1. What is to be shown

The angle φ of the Néel vector in an easy-plane antiferromagnet, driven by a spin current polarised along the hard axis, obeys

φ″/ω_ex + αφ′ + (ω_e/2) sin 2φ = τ.   (1)

A prime is a derivative with respect to the time t, and α is the Gilbert damping. The angular frequencies ω_ex, ω_e and τ measure the stiffness against canting, the in-plane anisotropy and the drive. Under slowly rising drive a resting Néel vector starts to rotate at the ignition threshold τ_ign = ω_e/2. Under slowly falling drive a rotating one stops at the extinction threshold τ_ext, which tends to (2α/π)√(ω_e ω_ex) for weak damping. Weak means here that α√(ω_ex/ω_e) is small, a stronger demand than small α.

2. The premises, and where the factors of 2 sit

A film of thickness d has two equivalent sublattices, each magnetised uniformly, along the unit vectors m₁ and m₂. The moment of one sublattice per volume of film is M_s. There is no applied field and no thermal noise. The hard axis is z, the easy plane is xy, and the easy axis within that plane is x. With γ > 0 the magnitude of the gyromagnetic ratio, the energy density is

w = (M_s/γ) [(ω_J/2) m₁·m₂ + (ω_h/2) Σ (m_k·ẑ)² + (ω_e/2) Σ (m_k·ŷ)²],   (2)

where the sums run over k = 1, 2. The exchange is antiferromagnetic, ω_J > 0, and the anisotropies satisfy ω_h > ω_e > 0. We define ω_ex = ω_J + ω_h, because exchange and hard-axis anisotropy will enter through this sum. The corresponding fields are B_ex = ω_ex/γ and the in-plane anisotropy field B_e = ω_e/γ.

Each sublattice obeys the Landau–Lifshitz–Gilbert equation with a damping-like spin torque,

m_k′ = −m_k × Ω_k + α m_k × m_k′ + τ m_k × (m_k × ẑ),   (3)

where Ω_k = −(γ/M_s) ∂w/∂m_k is the effective field in frequency units. Both sublattices have the same α > 0 and the same τ. We take τ ≥ 0; in (1), reversing τ reverses the sense of φ.

3. How τ becomes a current

For m_k in the easy plane the last term of (3) equals −τẑ, whichever way m_k points. The two antiparallel sublattices therefore take up angular momentum of the same sign. Each carries the angular momentum −(M_s/γ)m_k per volume, so together they absorb 2M_s dτ/γ per area and time.

Let a charge current density j supply the spin current (ħ/2e)ηj, where e is the elementary charge and the constant η is the efficiency of the conversion. Equating supply and absorption gives

τ = σj,   σ = γħη/(4eM_s d).   (4)

Every threshold in τ is thus a threshold in j.

4. Why two variables suffice

Equations (2) and (3) are unchanged by a half turn about z combined with an exchange of the two sublattices. The ground state m₁ = x̂, m₂ = −x̂ has this symmetry, and because the solution of (3) is unique, a motion that starts there keeps it. We take motion within this symmetric class as a premise and write

m₁ = (c cos φ, c sin φ, m),   m₂ = (−c cos φ, −c sin φ, m),   c = √(1 − m²).   (5)

The Néel vector (m₁ − m₂)/2 lies in the easy plane at the angle φ, and m, with |m| < 1, is the common canting out of that plane.

To project (3) for m₁, use the tangent unit vectors u = (−sin φ, cos φ, 0) and v = (−m cos φ, −m sin φ, c). They satisfy m₁ × u = v and m₁ × v = −u. The ingredients are

m₁′ = cφ′ u + (m′/c) v,
Ω₁·u = −(ω_e/2) c sin 2φ,
Ω₁·v = −mc (ω_ex − ω_e sin²φ),
m₁ × (m₁ × ẑ) = −c v.

The third line uses m₂·v = 2mc, which turns the ω_J/2 of (2) into ω_J. The precession term is −m₁ × Ω₁ = (Ω₁·v) u − (Ω₁·u) v, and the damping term is αcφ′ v − α(m′/c) u. Collecting the u and v components gives

φ′ = −m (ω_ex − ω_e sin²φ) − αm′/(1 − m²),
m′ = (1 − m²) [(ω_e/2) sin 2φ + αφ′ − τ].   (6)

By the symmetry, the equation for m₂ gives the same pair.

5. Where the inertia comes from

Introduce the frequency ω₀ = √(ω_e ω_ex) and the dimensionless quantities

ε = √(ω_e/ω_ex),   s = ω₀t,   μ = m/ε,   a = α/ε,   r = 2τ/ω_e.   (7)

Since εω₀ = ω_e and ω₀/ε = ω_ex, the pair (6) becomes

dφ/ds = −μ (1 − ε² sin²φ) − ε²a (dμ/ds)/(1 − ε²μ²),
dμ/ds = (1 − ε²μ²) [½ sin 2φ + a dφ/ds − r/2].   (8)

The premise of strong exchange is the limit ε → 0 at fixed a and r, with μ bounded. The first equation then reads dφ/ds = −μ, that is, m = −φ′/ω_ex. Inserting this in the second and restoring the units gives (1).

The second derivative in (1) is therefore the rate of change of the canting. The spin torque cants the sublattices, and the canted sublattices precess about z in the field that opposes the canting. The canting energy ω_ex m²/2 equals φ′²/(2ω_ex) and acts as the kinetic energy of the rotation.

6. Which damping has to be weak

Put θ = 2φ and p = dθ/ds. Multiplying (1) by 2/ω_e gives

d²θ/ds² + a dθ/ds + sin θ = r.   (9)

Two parameters remain, the reduced drive r and the reduced damping a = α√(ω_ex/ω_e). For small oscillations without drive, (1) reads φ″ + αω_ex φ′ + ω₀²φ = 0. Hence ω₀ is the undamped resonance frequency, and a is the ratio of the damping rate αω_ex to ω₀. It exceeds α by the large factor 1/ε.

With the tilted potential V(θ) = −cos θ − rθ, multiplication of (9) by p gives, at constant drive,

d/ds [p²/2 + V(θ)] = −ap².   (10)

The bracket, which we call the energy, cannot increase. An advance of θ by 2π, called a period below, is a half turn of the Néel vector.

A bound on the speed follows from dp/ds = r − sin θ − ap. The magnitude of p decreases whenever it exceeds (r + 1)/a. A motion that starts from rest thus keeps |p| ≤ (r + 1)/a, with r the largest drive applied.

7. Ignition is the loss of the rest state

A rest state needs sin θ = r. For 0 ≤ r < 1 put δ = arcsin r. In each period there are two rest states, θ = δ and θ = π − δ. A small deviation from one of them, proportional to exp(λs), obeys λ² + aλ + cos θ = 0.

At θ = δ the cosine is positive. The two roots have the sum −a and a positive product, so both have negative real parts, and this state, the bottom of a well of V, is stable. At θ = π − δ the cosine is −cos δ, and the roots

λ₊ = [−a + √(a² + 4 cos δ)]/2,   λ₋ = [−a − √(a² + 4 cos δ)]/2

have opposite signs. This state, the top of a barrier, is a saddle in the (θ, p) plane. One trajectory leaves it towards larger θ with the slope dp/dθ = λ₊, and one arrives from smaller θ with the slope λ₋.

Now raise r slowly from zero to any final value below 1. Along the way the well bottom is exponentially stable, with a decay rate bounded away from zero. By Tikhonov's theorem on slowly varying parameters, the deviation from it then tends to zero with the rate of the ramp. The Néel vector follows φ = δ/2 and does not rotate. As r approaches 1, well and barrier merge at θ = π/2, where the Néel vector is at φ = π/4 and the restoring term of (1) has its maximum.

For r > 1 there is no rest state. Integrating (9) over a time s at constant drive gives

p(s) − p(0) + a [θ(s) − θ(0)] = ∫ (r − sin θ) ds ≥ (r − 1)s.

Since p is bounded, θ grows without limit. Rotation therefore starts at r = 1, or

τ_ign = ω_e/2.   (11)

Neither α nor ω_ex appears, because the terms that contain them vanish at rest. The unreduced pair (6) loses its rest states at the same drive: φ′ = m′ = 0 forces m = 0, since ω_ex > ω_e, and leaves (ω_e/2) sin 2φ = τ.

8. Why the drive has to rise slowly

Let the drive instead jump from zero to r < 1 while the system rests at θ = 0. It starts with the energy V(0) = −1, above the bottom of the new well. By (10) it cannot cross the barrier at θ_b = π − δ unless

V(0) − V(θ_b) = −1 + cos θ_b + rθ_b

is positive. This difference increases with r, its derivative being θ_b. With r = sin θ_b it vanishes where θ_b sin θ_b = 1 − cos θ_b, that is, where θ_b = tan(θ_b/2). The root between π/2 and π is θ_b = 2.331, which gives r = 0.725.

No smaller step carries the system over the barrier, whatever the damping. For a → 0 the energy is conserved on the way to the barrier, and every larger step does carry it over. At weak damping a sudden step can thus start the rotation below the threshold (11), which was derived for a slow ramp.

9. The balance over one period

While p > 0, the angle can replace the time as the independent variable. With d²θ/ds² = p dp/dθ, equation (9) becomes

p dp/dθ = r − sin θ − ap.   (12)

Follow a trajectory through one period, which it enters with the speed p_in and leaves with p_out. The sine integrates to zero, so the gain in kinetic energy is

G = (p_out² − p_in²)/2 = 2πr − a ∫ p dθ.   (13)

A running state is a solution with p > 0 throughout that repeats itself in every period. It has G = 0, or

2πr = a ∫ p dθ.   (14)

The anisotropy does no net work over a period, since it returns on the way down what it took on the way up. In a running state the drive has to pay for the friction, whereas at ignition it has to overcome the largest restoring torque.

10. Why the running state is unique and attracts

At a given drive, two solutions of (12) cannot cross while p > 0. The one that enters faster stays faster over the whole period and has the larger ∫ p dθ. By (13), G is therefore a strictly decreasing function of p_in.

For large p_in the slope dp/dθ = (r − sin θ)/p − a stays bounded. The integral then grows without limit with p_in, and G becomes negative. It follows that G has at most one zero, and that it has one if G is positive for some trajectory.

Below that zero the speed rises from period to period, and above it the speed falls. Since trajectories do not cross, neither sequence can overshoot, and both converge to the zero. The running state is thus attracting. By slowly falling drive we mean a change slow enough for this convergence to keep up, so that the rotation follows the running state as long as one exists.

11. Which trajectory decides

Suppose a running state exists at some drive, and start from a point on it with a larger drive. By (12) the slope dp/dθ is now larger at every point, so the new trajectory lies above the old one and has G > 0. A running state then exists at the larger drive too. The drives that sustain rotation thus form an interval that extends upwards, and we call its lower end r_ext.

For r > 1, a trajectory that starts with p = 0 accelerates and cannot return to p = 0, where dp/ds = r − sin θ is positive. It has G > 0, and so

r_ext ≤ 1.   (15)

For r < 1, take the period from the saddle at θ = −π − δ to the next one at θ = π − δ. If a trajectory passes through this interval, every faster one does. Because G decreases with p_in, its sign in the limit of the slowest passing trajectory decides whether a running state exists. This limiting trajectory cannot turn back or come to rest in the well, for its neighbours would then do the same. It must leave the first saddle, end on the second, or do both.

In the first case p_in = 0 and p_out > 0. Then G > 0, and a running state exists.

In the second case p_in > 0 and p_out = 0. Then G < 0 for this trajectory and for all faster ones. A rotation loses kinetic energy in each period until it fails at a barrier and settles in a well.

Each of these two cases persists under a small change of r. If r_ext < 1, the threshold is therefore the third case, p_in = p_out = 0: a trajectory that connects one saddle to the next. Extinction is fixed by (14), evaluated on this connection.

12. Where 2/π comes from

Fix any drive 0 < r < 1. At a = 0, the trajectory that leaves a saddle reaches the next barrier with p²/2 = 2πr > 0, by (13). By continuity it still passes when a is small enough. Hence r_ext tends to zero with a, and the connection tends to the solution of (12) with a = r = 0 that vanishes at θ = ±π:

p²/2 = 1 + cos θ,   p = 2 cos(θ/2).

Its integral from −π to π is 8. Equation (14) gives 2πr_ext = 8a to leading order, so

r_ext = 4a/π.   (16)

With τ = ω_e r/2 and a = α√(ω_ex/ω_e), this is

τ_ext = (2α/π) √(ω_e ω_ex)   for a → 0.   (17)

In the original variables the limiting motion is φ′ = ω₀ cos φ, from φ = −π/2 to π/2. Over this half turn the drive does the work πτ, and friction takes α ∫ φ′ dφ = 2αω₀. The π in (17) is the angle of the half turn, and the 2 is the integral of the cosine.

For a > π/4 the value (16) would exceed 1 and contradict (15). This can happen at arbitrarily small α if ω_ex/ω_e is large enough, so the condition for (17) has to be placed on a.

13. The first correction

The saddles move with the drive. To hold the ends of the connection fixed, put θ = ξ − δ, so that ξ runs from −π to π. Then

r − sin θ = sin δ (1 + cos ξ) − cos δ sin ξ.

Define q = p/√(cos δ), b = a/√(cos δ) and ρ = tan δ. Dividing (12) by cos δ gives

q dq/dξ + bq = ρ (1 + cos ξ) − sin ξ,   q(−π) = q(π) = 0.   (18)

Integration over the interval gives 2πρ = b ∫ q dξ. Equation (18) is unchanged when ξ, b and ρ all change sign, so ρ is odd in b. We seek the solution as the series

q = q₀ + bq₁ + b²q₂ + …,   ρ = ρ₁b + ρ₃b³ + …,

for which the integrated equation requires 2πρ₁ = ∫ q₀ dξ and 2πρ₃ = ∫ q₂ dξ.

At order zero, q₀ = 2 cos(ξ/2), and so ρ₁ = 4/π. At first order,

d(q₀q₁)/dξ = ρ₁ (1 + cos ξ) − q₀,

and the solution that vanishes at the ends is

q₁ = [(4/π)(ξ + sin ξ) − 4 sin(ξ/2)] / [2 cos(ξ/2)].   (19)

The numerator has a double zero at each end and the denominator a simple one, so q₁ vanishes linearly there. It is odd in ξ. At second order,

d(q₀q₂ + q₁²/2)/dξ = −q₁,   so   q₂ = −(q₁²/2 + Q)/q₀,

where Q(ξ) is the integral of q₁ from −π to ξ. Because q₁ is odd, Q vanishes at both ends, and it does so quadratically.

To avoid a double integral, use S = artanh(sin(ξ/2)), whose derivative is 1/q₀. Integration by parts turns −∫ (Q/q₀) dξ into ∫ Sq₁ dξ. The boundary terms vanish, since the logarithmic growth of S is outweighed by the double zeros of Q. Thus

ρ₃ = (1/2π) ∫ [Sq₁ − q₁²/(2q₀)] dξ = 0.2009,   (20)

where the integral from −π to π is evaluated numerically.

It remains to return to r and a. From r = ρ cos δ and cos δ = √(1 − r²),

r = ρ₁a (1 − r²)^(1/4) + ρ₃a³ (1 − r²)^(−1/4) + … .

To third order the first root may be replaced by 1 − r²/4, with r = ρ₁a, and the second by 1. This gives r = ρ₁a + (ρ₃ − ρ₁³/4)a³, or

τ_ext = (2α/π) √(ω_e ω_ex) [1 − κa² + O(a⁴)],
κ = 4/π² − πρ₃/4 = 0.248.   (21)

Since κ is positive, (17) overestimates the threshold at small a, by the fraction κa² to leading order.

14. What lies between the thresholds

For τ_ext < τ < τ_ign a stable rest state and an attracting running state coexist. The history of the drive selects between them, so a film held at a current in this window retains one bit, rest or rotation. By (4), (11) and (17), the edges of the window for weak damping are

j_ign = 2eM_s d B_e/(ħη),
j_ext = 8αeM_s d √(B_e B_ex)/(πħη).   (22)

Their ratio is j_ext/j_ign = 4a/π, in which M_s, d and η cancel. The correction multiplies j_ext by the bracket of (21).

The plot below shows the edges of this window in the reduced drive r = j/j_ign against the reduced damping a, with the model film of note 16 marked at a = 0.300. Rest and rotation coexist between the extinction threshold and the ignition line r = 1, and this window narrows as a grows. The leading order (16) reaches the ignition line at a = π/4, while the corrected threshold (21) bends below it; both are expansions for small a and are only a guide towards the right of the plot.

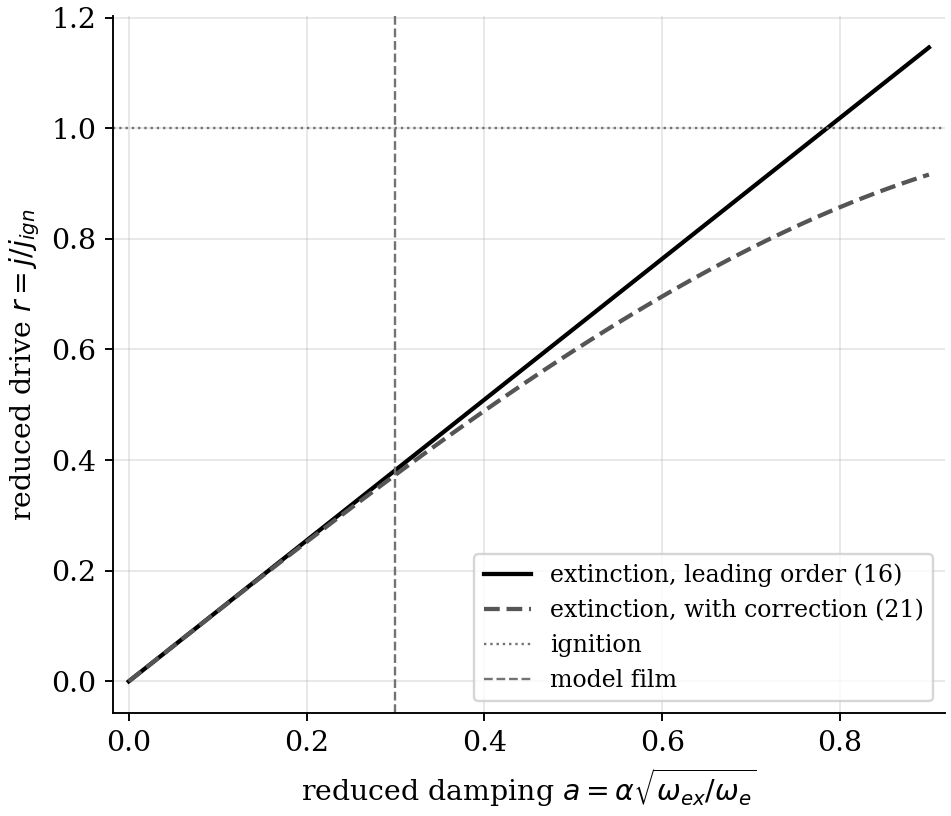

A period of the running state lasts T = ∫ dθ/p in the reduced time. If r_ext < 1, as for weak damping, then under a drive falling towards extinction the running state approaches the connection, on which p vanishes linearly at the saddles. The integral then diverges, and the mean rate of rotation falls continuously to zero. Under the same condition, the system joins at ignition a running state that has p > 0 throughout, so the mean rate jumps to a finite value.

The Cauchy–Schwarz inequality gives (2π)² ≤ T ∫ p dθ. With (14) this becomes 2π/T ≤ r/a, or, for the time average of the angular velocity,

⟨φ′⟩ ≤ τ/α.   (23)

15. The range of the result

The premises were uniform sublattices in the symmetric class (5), the energy (2), the torques (3), no thermal noise, a slowly varied drive, and the limit ε → 0 with bounded μ. The last of these removed terms of relative size ε² and m² from (8).

The speed bound of note 6 controls the canting, since |m| = ε|p|/2 ≤ ε(r + 1)/(2a). For drives up to ignition this gives |m| ≤ ε/a = ω_e/(αω_ex). The canting is therefore small around the whole hysteresis loop if ε ≪ a, while (17) requires a ≪ 1. Together these conditions read

ω_e/ω_ex ≪ α ≪ √(ω_e/ω_ex).   (24)

The ignition threshold (11) does not need the upper inequality.

16. Numbers for a model film

Take a model easy-plane film with α = 0.003 and B_e = 10 mT. We assume B_ex = 100 T, a g-factor of 2 in γ = gμ_B/ħ (μ_B is the Bohr magneton), M_s = 5 × 10⁵ A/m, d = 2 nm and η = 0.1. The results that follow belong to this model.

The resonance frequency is ω₀/2π = 28.0 GHz. From (7), ε = 0.0100 and a = 0.300. The quantities dropped from (8) are ε² = 1.0 × 10⁻⁴ and, for drives up to ignition, m² ≤ 0.0011.

Ignition occurs at τ_ign = 0.879 ns⁻¹, which corresponds to j_ign = 3.04 × 10⁷ A/cm². By (23), the Néel vector then turns at a mean frequency of at most 46.7 GHz.

The weak-damping formula gives r_ext = 0.382, that is, τ_ext = 0.336 ns⁻¹ and j_ext = 1.16 × 10⁷ A/cm². The correction in (21) lowers these by 2.2 percent, to r_ext = 0.373, τ_ext = 0.328 ns⁻¹ and j_ext = 1.13 × 10⁷ A/cm². The smallness of this correction rests on the assumed B_ex. With the same α and B_e, the reduced damping would reach π/4, where (16) meets the bound (15), at B_ex = 685 T.

The corrected threshold can be checked against (12) without the series. At this drive, numerical integration forwards from the first saddle, starting with the slope λ₊, gives p = 1.9566 at the midpoint θ = −δ. Integration backwards from the second saddle, starting with the slope λ₋, gives p = 1.9566. The two branches meet to within one part in 10⁴, as the connection requires.

The model film thus starts to rotate at 3.04 × 10⁷ A/cm² and, once started, keeps rotating until the current density has fallen to 37 percent of that value.